# Sorting stages for a nanotube circuit free of metallic tubes

A circuit contains $M$ transistors, each with $N$ carbon nanotubes in parallel as its channel, so it uses $n=NM$ tubes. Each tube is either metallic or semiconducting. The model of the circuit has three premises.

1. Each tube is metallic with probability $f$, independently of the others. We call $f$ the metallic fraction and take $0<f<1$.
2. Every tube bridges source and drain, and the gate cannot switch off a metallic tube. A transistor fails if it contains at least one metallic tube and works otherwise.
3. The circuit works if all $M$ transistors work and fails otherwise. There are no spare transistors, and no tube is removed after placement.

The yield $P$ is the probability that the circuit works. The target yield is $Y$, with $0<Y<1$, and the requirement is $P\ge Y$.

## Problem 1. The yield of the circuit

Find $P$ and the mean number $\mu$ of metallic tubes per circuit.

**Solution.** A transistor works when all its $N$ tubes are semiconducting. Independent probabilities multiply, so this has probability $(1-f)^N$.

*Predict: at a fixed total number of tubes, does it matter how they are shared among the transistors?*

Different transistors contain different tubes, so their probabilities multiply too:

$$P=\left[(1-f)^N\right]^M=(1-f)^{n}. \tag{1}$$

The yield depends on $N$ and $M$ through their product, and the sharing does not matter. Each tube contributes $f$ to the mean number of metallic tubes, so

$$\mu=nf.$$

*Predict: if a circuit holds one metallic tube on average, can half of the circuits work?*

Put $f=1/n$, with $n>1$. The inequality $1-t<e^{-t}$ for $t>0$ gives $P=(1-1/n)^n<1/e$, which is below one half. A target of one half or more therefore needs $\mu<1$.

## Problem 2. The allowed metallic fraction

Find the largest $f$ that meets the target. Give a simple approximation for large $n$ and bound its error.

**Solution.** Taking the $n$th root of $(1-f)^n\ge Y$ preserves the inequality, so

$$f\le f_{\max}=1-Y^{1/(NM)}. \tag{2}$$

Define the positive number

$$x=\frac{\ln(1/Y)}{NM}.$$

Then $Y^{1/(NM)}=e^{-x}$ and $f_{\max}=1-e^{-x}$.

*Predict: for small $x$, what replaces $1-e^{-x}$, and is the replacement too large or too small?*

Write the limit as an integral:

$$f_{\max}=\int_0^x e^{-t}\,dt.$$

For $t>0$ the integrand lies between $1-t$ and $1$. Integrating these bounds gives

$$x-\frac{x^2}{2}<f_{\max}<x.$$

Hence, for $x\ll1$,

$$f_{\max}\approx\frac{\ln(1/Y)}{NM}. \tag{3}$$

The replacement is too large, by a fraction of itself smaller than $x/2$. Multiplying (3) by $n$ gives its meaning: the circuit may hold about $\ln(1/Y)$ metallic tubes on average, whatever its size.

For a small circuit of 10 tubes and a target of 0.9, equation (2) gives 0.01048 and equation (3) gives 0.01054. Their difference divided by $x$ is 0.005250, below the bound $x/2$ = 0.005268.

## Problem 3. What sorting does to the mixture

Add two premises about the sorting.

4. The tubes of the feed are independently metallic with probability $f_0$. A stage keeps a semiconducting tube with probability $p_{\mathrm{sc}}$ and a metallic tube with probability $p_{\mathrm{met}}$, where $0<p_{\mathrm{met}}<p_{\mathrm{sc}}<1$. These probabilities are the same in every stage. Each tube is kept or discarded independently of the other tubes and of the earlier stages, and no tube changes its type.
5. The circuit is built from tubes that have passed all stages. The supply is sufficient, and placement does not favour either type.

Define the selectivity $K=p_{\mathrm{sc}}/p_{\mathrm{met}}>1$. Find the metallic fraction after $s$ stages.

**Solution.** A feed tube is metallic and kept with probability $f_0p_{\mathrm{met}}$. It is semiconducting and kept with probability $(1-f_0)p_{\mathrm{sc}}$.

*Predict: does one stage divide the metallic fraction by $K$?*

By Bayes' rule, a kept tube is metallic with probability

$$f_1=\frac{f_0p_{\mathrm{met}}}{f_0p_{\mathrm{met}}+(1-f_0)p_{\mathrm{sc}}}=\frac{f_0}{K-(K-1)f_0}.$$

The divisor $K-(K-1)f_0$ is smaller than $K$ and depends on the mixture, so it changes from stage to stage.

*Predict: which combination of $f$ and $1-f$ is divided by the same factor in every stage?*

The fractions $f_1$ and $1-f_1$ share a denominator, which cancels in their quotient. Define the metallic-to-semiconducting ratio

$$r=\frac{f}{1-f},\qquad f=\frac{r}{1+r}.$$

Then

$$r_1=\frac{f_0p_{\mathrm{met}}}{(1-f_0)p_{\mathrm{sc}}}=\frac{r_0}{K}.$$

By premise 4 the same step applies to each further stage, so

$$r_s=\frac{r_0}{K^s},\qquad f_s=\frac{r_0}{K^s+r_0}. \tag{4}$$

Because the tubes are sorted independently and placed without regard to type, the tubes in the circuit satisfy premise 1 with $f=f_s$.

## Problem 4. The smallest number of stages

Find the yield after $s$ stages and the smallest whole number of stages that meets the target.

**Solution.** Sorting acts simply on $r$, so we express the yield through $r$. Inserting $1-f=1/(1+r)$ and (4) into (1) gives

$$P_s=\left(1+r_0K^{-s}\right)^{-n}. \tag{5}$$

This increases with $s$ and tends to $1$, so a finite number of stages reaches any target $Y<1$.

*Predict: the limit on the fraction is $1-e^{-x}$. What is the limit on the ratio?*

The requirement $(1+r)^{-n}\ge Y$ is equivalent to $1+r\le Y^{-1/n}=e^x$, that is,

$$r\le r_{\max}=e^x-1.$$

With $r=r_0K^{-s}$ this becomes $K^s\ge r_0/r_{\max}$. Take logarithms and divide by the positive number $\ln K$:

$$s\ge s_*=\frac{\ln(r_0/r_{\max})}{\ln K}. \tag{6}$$

If $r_0\le r_{\max}$, the feed meets the target without sorting. From here on we take $r_0>r_{\max}$, so that $s_*>0$. The smallest number of stages is then

$$s_{\min}=\lceil s_*\rceil,$$

where the brackets mean rounding up to a whole number. Rounding a non-integer $s_*$ down would violate (6) and miss the target.

## Problem 5. The working formula

Simplify (6) for $x\ll1$ and bound the error. Then find how the stage count responds to the size of the circuit and to the target.

**Solution.** To first order in $x$, $r_{\max}=e^x-1\approx x$. Substituting this in (6) gives the estimate

$$s_*\approx\tilde s=\frac{\ln\left[r_0NM/\ln(1/Y)\right]}{\ln K}. \tag{7}$$

*Predict: approximation (3) allowed slightly too many metallic tubes. Can rounding up $\tilde s$ give too few stages?*

Subtract (6) from (7):

$$\tilde s-s_*=\frac{1}{\ln K}\ln\frac{e^x-1}{x}.$$

The quotient inside the logarithm is an average of exponentials,

$$\frac{e^x-1}{x}=\int_0^1e^{xt}\,dt,$$

so it lies between $1$ and $e^x$. Therefore

$$0<\tilde s-s_*<\frac{x}{\ln K}. \tag{8}$$

The estimate lies above $s_*$, and $\lceil\tilde s\rceil$ stages are sufficient. The two approximations err in different directions because $f_{\max}<x<r_{\max}$: the number $x$ is too lenient as a limit on the fraction and too strict as a limit on the ratio. The rounded estimate equals $s_{\min}$ unless a whole number lies in the interval $s_*\le s<\tilde s$.

*Predict: by what factor can the circuit grow for the price of one more stage?*

Multiplying $NM$ by a factor $c$ in (7) changes the estimate by

$$\Delta\tilde s=\frac{\ln c}{\ln K}. \tag{9}$$

One more stage thus pays for a factor $K$ in the number of tubes. The target enters through the same logarithm, so raising it from $Y$ to $Y'$ adds

$$\Delta\tilde s=\frac{1}{\ln K}\ln\frac{\ln(1/Y)}{\ln(1/Y')}. \tag{10}$$

## Problem 6. The cost in semiconducting tubes

Find the expected fraction $\eta$ of the semiconducting feed that survives $s_{\min}$ stages, and its dependence on circuit size.

**Solution.** A semiconducting tube has to be kept in every stage, so

$$\eta=p_{\mathrm{sc}}^{\,s_{\min}}. \tag{11}$$

*Predict: $\eta$ falls exponentially with the stage count, and the stage count grows logarithmically with $n$. What law connects $\eta$ with $n$?*

Define the positive exponent

$$\gamma=\frac{\ln(1/p_{\mathrm{sc}})}{\ln K}.$$

Equation (6) gives

$$p_{\mathrm{sc}}^{\,s_*}=\exp\left[-\gamma\ln\frac{r_0}{r_{\max}}\right]=\left(\frac{r_{\max}}{r_0}\right)^{\gamma}.$$

Since $s_*\le s_{\min}<s_*+1$ and $p_{\mathrm{sc}}<1$,

$$p_{\mathrm{sc}}\left(\frac{r_{\max}}{r_0}\right)^{\gamma}<\eta\le\left(\frac{r_{\max}}{r_0}\right)^{\gamma}. \tag{12}$$

For $x\ll1$ we have $r_{\max}\approx\ln(1/Y)/n$. The surviving fraction therefore falls in steps between two power laws, both proportional to $n^{-\gamma}$.

## Problem 7. Polymer-sorted tubes from a feed that is one third metallic

In a model of polymer sorting, each stage wraps tubes with a polymer, keeps those carried into the liquid and discards the rest. Take premises 1 to 5 to hold, with the assumed values $p_{\mathrm{sc}}$ = 0.6 and $p_{\mathrm{met}}$ = 0.012. The results below belong to this model polymer.

The feed has $f_0=1/3$. The circuit has $M$ = 10⁶ transistors with $N$ = 10 tubes each, and the target is $Y$ = 0.9.

(a) Find the allowed metallic fraction and the number of stages.

(b) Check that number against the yield after each stage.

(c) Find the surviving share of the semiconducting tubes.

(d) Find the number of stages for a target of 0.99, and separately for 10⁹ transistors at the original target.

(e) Find the selectivity that would save one stage for the original circuit and target.

**Solution.**

**(a)** The feed has one metallic tube for every two semiconducting ones, so $r_0=1/2$. The selectivity is $K$ = 50. The circuit uses $n$ = 1.0 × 10⁷ tubes and $\ln(1/Y)$ = 0.1054, which gives $x$ = 1.05 × 10⁻⁸.

By (2), $f_{\max}$ = 1.05 × 10⁻⁸, or one metallic tube in 9.49 × 10⁷.

The numerator of (7) is 17.68 and its denominator is 3.912, so $\tilde s$ = 4.52. By (8), this exceeds $s_*$ by less than 2.69 × 10⁻⁹, and no whole number lies in that interval. The model needs **5 stages**.

**(b)** *Predict: with one stage fewer, does the yield stay close to the target?*

Equation (5) gives $\ln(1/P_s)=n\ln(1+r_s)$, which is $nr_s$ to first order in $r_s$. For $r_{s-1}=Kr_s\ll1$, removing one stage therefore multiplies $\ln(1/P_s)$ by about $K$ and raises the yield to about the power $K$. Equations (4) and (5) give these values.

| Stages $s$ | Metallic fraction $f_s$ | Mean number $nf_s$ | Yield $P_s$ |
|---|---|---|---|
| 3 | 4.00 × 10⁻⁶ | 40.0 | 4.25 × 10⁻¹⁸ |
| 4 | 8.00 × 10⁻⁸ | 0.800 | 0.449 |
| 5 | 1.60 × 10⁻⁹ | 0.0160 | 0.984 |
| 6 | 3.20 × 10⁻¹¹ | 3.20 × 10⁻⁴ | 0.9997 |

With 4 stages fewer than half of the circuits work. With 5 stages the yield is above the target, as found in (a).

**(c)** Equation (11) gives $\eta$ = 0.0778. The exponent is $\gamma$ = 0.131, and the bounds (12) are 0.0597 and 0.0995, which enclose this value.

**(d)** For the higher target, (10) adds 0.601 to the estimate, giving $\tilde s$ = 5.12 and 6 stages. This agrees with the table, where $P_5$ lies below 0.99 and $P_6$ above it.

For the larger circuit, (9) adds 1.77, giving $\tilde s$ = 6.28 and 7 stages.

A staircase that rises by one stage for each factor of 50 in circuit size appears when $s_{\min}$ is plotted against $M$ on a logarithmic axis, at fixed $N$ = 10, $r_0=1/2$, $K$ = 50 and $Y$ = 0.9. The estimate (7) is the straight line through its lower corners, and the higher target of 0.99 shifts this line up by 0.601 of a stage. Where the shifted line lies above the staircase, as it does for the original circuit, the higher target costs one more stage.

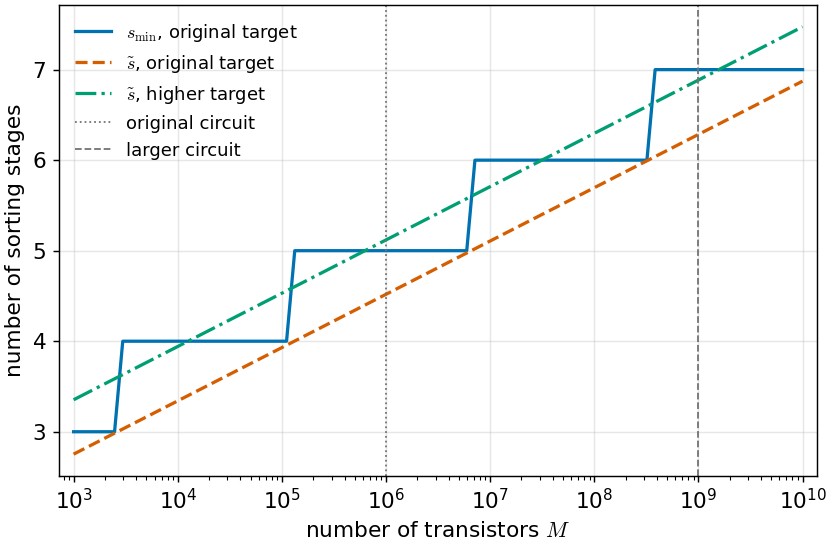

**(e)** *Predict: must the selectivity double to save one stage?*

Solve $K^s\ge r_0/r_{\max}$ for the selectivity:

$$K\ge\left(\frac{r_0}{r_{\max}}\right)^{1/s}.$$

For $s$ = 4 the threshold is 83.0, which is 1.66 times the assumed selectivity and so less than double. At unchanged $p_{\mathrm{sc}}$, it is reached by lowering $p_{\mathrm{met}}$ to 0.00723. The feed that is one third metallic then meets the target in 4 stages, and the surviving share of its semiconducting tubes rises from 0.0778 to 0.130.